# Self-bias and the missing bulk voltage

**Student:** You write the self-bias of a capacitive discharge as $\eta=-V_0(1-\varepsilon)/(1+\varepsilon)$. That leaves out the voltage across the plasma bulk. Why should I accept it?

**Lecturer:** Let's find where the bulk voltage enters. The powered electrode has potential $V_0\cos\varphi+\eta$ relative to ground, with $\varphi=\omega t$. Let $V_p$ and $V_g$ be the positive voltages by which the plasma edge lies above the powered and the grounded electrode. With $v_b$ the voltage drop across the bulk from the powered to the grounded side,

$$V_0\cos\varphi+\eta=V_g-V_p+v_b .$$

Neglect the floating voltages, and let each sheath collapse completely once per cycle. If $v_b=0$, the crest of the drive gives $\hat V_g=V_0+\eta$ and the trough gives $\hat V_p=V_0-\eta$, where hats mark maxima. Define $\varepsilon=\hat V_g/\hat V_p$. Then $V_0+\eta=\varepsilon(V_0-\eta)$, so

$$\eta_0=-V_0\,\frac{1-\varepsilon}{1+\varepsilon},\qquad \hat V_p=\frac{2V_0}{1+\varepsilon}.$$

**Student:** So $v_b=0$ is used twice, at the crest and at the trough. Give me a reactor in which I can attack it.

**Lecturer:** Take a model of a CF$_4$ reactor with equal electrode areas $A$, driven at 13.56 MHz with $V_0=$ 200 V. Each sheath has a uniform ion density, constant over the cycle, and a sharp electron edge. The assumed densities are $n_p=$ 1.8 × 10⁹ cm$^{-3}$ at the powered side and $n_g=$ 3 × 10⁹ cm$^{-3}$ at the grounded side. Integrating Poisson's equation across a sheath with space charge $Q_s$ gives a voltage $Q_s^2/(2e\epsilon_0 nA^2)$.

**Student:** And the two sheaths share the charge?

**Lecturer:** Yes. We neglect particle currents to the electrodes in the charge balance, so the total sheath charge $Q$ stays constant. One sheath holds all of it when the other collapses. Both maxima therefore belong to the same $Q$, and $\varepsilon=n_p/n_g=$ 0.600. The formula gives $\eta_0=$ −50 V.

**Student:** Now my bulk. I assume a length $L=$ 2 cm and a conductivity $\sigma=$ 0.03 S/m, both fixed.

**Lecturer:** Then add one premise: the bulk is ohmic, so $v_b$ is proportional to the instantaneous current. Let $q$ be the fraction of $Q$ in the powered sheath. The current from the powered to the grounded side is $-Q\,dq/dt$. With a prime for $d/d\varphi$,

$$V_0\cos\varphi+\eta=\hat V_g(1-q)^2-\hat V_p q^2-\beta q',\qquad \beta=\frac{\omega L}{\sigma}\frac{Q}{A}.$$

From $\hat V_p$ we get $Q/A=\sqrt{2e\epsilon_0n_p\hat V_p}$, and $\beta=$ 64.2 V.

**Student:** That is already a threat to your bias. How large is $v_b$ itself?

**Lecturer:** Estimate it at $\varphi=\pi/2$ from the motion without resistance. The balance with $\beta=0$ gives $q=$ 0.562 there. Its derivative gives $q'=V_0/\{2[\hat V_g(1-q)+\hat V_pq]\}$, so $|v_b|=\beta q'=$ 31.1 V.

**Student:** There you are. You have thrown away 31 V and claim a bias of −50 V.

**Lecturer:** You have evaluated $v_b$ at the wrong moment. The grounded sheath reaches its maximum when $q=0$. That is the minimum of $q$, so $q'=0$ and the ohmic voltage vanishes. The same holds at $q=1$, where the powered sheath reaches its maximum.

**Student:** Then the correction is zero?

**Lecturer:** No, because the resistance delays those moments. Let $q=0$ occur at $\varphi=\delta_1$ and $q=1$ at $\varphi=\pi+\delta_2$. The voltage balance at these two instants reads

$$\hat V_g=V_0\cos\delta_1+\eta,\qquad \hat V_p=V_0\cos\delta_2-\eta .$$

Inserting $\hat V_g=\varepsilon\hat V_p$ gives

$$\eta=-V_0\,\frac{\cos\delta_1-\varepsilon\cos\delta_2}{1+\varepsilon}.$$

The ohmic bulk enters through the two delays.

**Student:** You still owe me the delays. And does $\varepsilon$ survive the resistance?

**Lecturer:** It does in this model: both maxima still belong to the same $Q$, and the densities are held fixed. For the delays, differentiate the balance once:

$$-V_0\sin\varphi=-2\left[\hat V_g(1-q)+\hat V_pq\right]q'-\beta q''.$$

At $q=0$ we have $q'=0$, which leaves $V_0\sin\delta_1=\beta q''$. To lowest order, take $q''$ from the motion with $\beta=0$. Differentiating that balance twice at $\varphi=0$ gives $-V_0=-2\hat V_gq''$, so $q''=V_0/(2\hat V_g)$. The same steps at $q=1$ give $q''=-V_0/(2\hat V_p)$. Hence

$$\delta_1\simeq\frac{\beta}{2\hat V_g},\qquad \delta_2\simeq\frac{\beta}{2\hat V_p}.$$

**Student:** This looks like a resistor charging a capacitor.

**Lecturer:** It is that delay. A fully expanded sheath has differential capacitance $dQ_s/dV=Q/(2\hat V)$. Multiply by $\omega$ and the bulk resistance $L/(\sigma A)$, and you recover $\beta/(2\hat V)$. Here $\delta_1=$ 0.214 rad and $\delta_2=$ 0.128 rad.

**Student:** The delays are first order in $\beta$. Shouldn't the bias change in first order too?

**Lecturer:** The drive is flat at its crest and trough, so a small delay costs voltage in second order. Expand the cosines and use the uncorrected $\hat V_p=2V_0/(1+\varepsilon)$:

$$\Delta\eta\simeq\frac{V_0(\delta_1^2-\varepsilon\delta_2^2)}{2(1+\varepsilon)}
=\frac{\beta^2(1+\varepsilon)(1-\varepsilon^3)}{32\,\varepsilon^2V_0}.$$

**Student:** Before you put in numbers, tell me the sign.

**Lecturer:** For $\varepsilon<1$ it is positive, so the negative bias loses magnitude. The grounded sheath has the smaller maximum voltage and hence the longer delay. It misses more of the crest than the powered sheath misses of the trough. At $\varepsilon=1$ the two losses balance and $\Delta\eta=0$.

**Student:** And the size in our reactor?

**Lecturer:** The leading correction is $\Delta\eta=$ 2.24 V. It moves the bias from −50 V to −47.8 V, a change of 4.5 % in magnitude. That is less than a tenth of the bulk voltage you held against me. These numbers belong to the model, since they rest on the assumed densities, length and conductivity.

The plot below shows both estimates, $|v_b|$ at $\varphi=\pi/2$ and the leading correction $\Delta\eta$, as the bulk length $L$ varies, with $\sigma=$ 0.03 S/m, $V_0=$ 200 V, the frequency and the two ion densities held fixed. The bulk voltage rises in proportion to $L$, whereas the bias correction starts flat, grows as $L^2$ and stays well below it over the whole range shown.

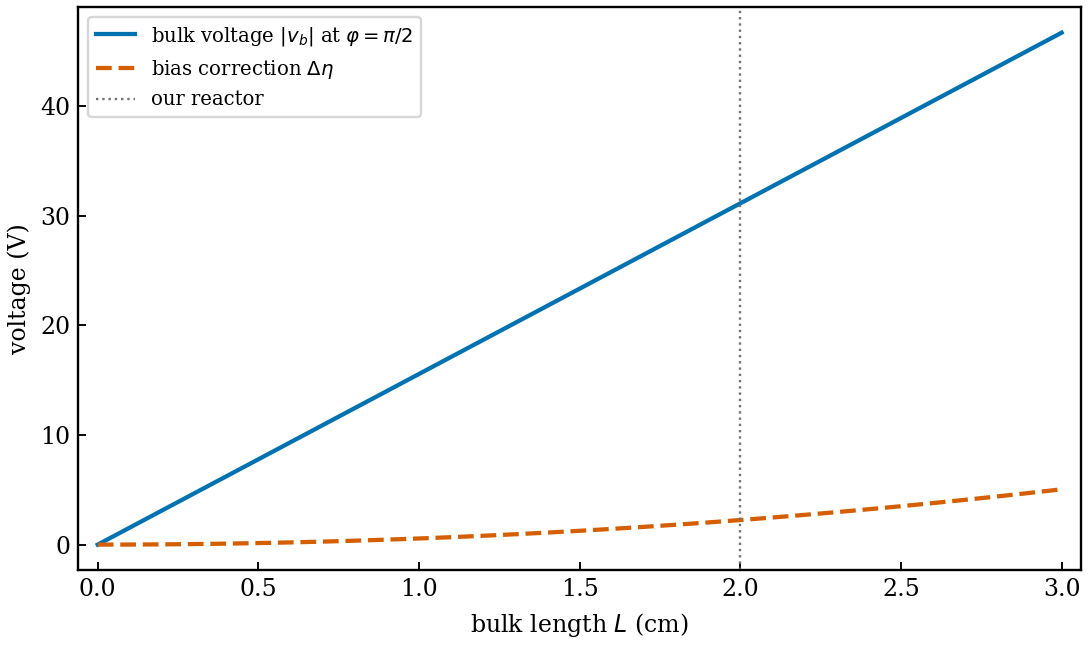

**Student:** One last objection. Suppose $v_b$ also had a part proportional to the time derivative of the current.

**Lecturer:** Then my argument would need another term. At the turning points $q'$ vanishes, but $q''$ does not, so that part would survive there and enter the voltage balance directly. The second-order result rests on the ohmic premise.

**Student:** So I should ask what the bulk voltage is when a sheath is fully expanded, and not how large it becomes during the cycle.

**Lecturer:** Yes, and then ask how far the resistance has moved that instant from the crest or trough of the drive.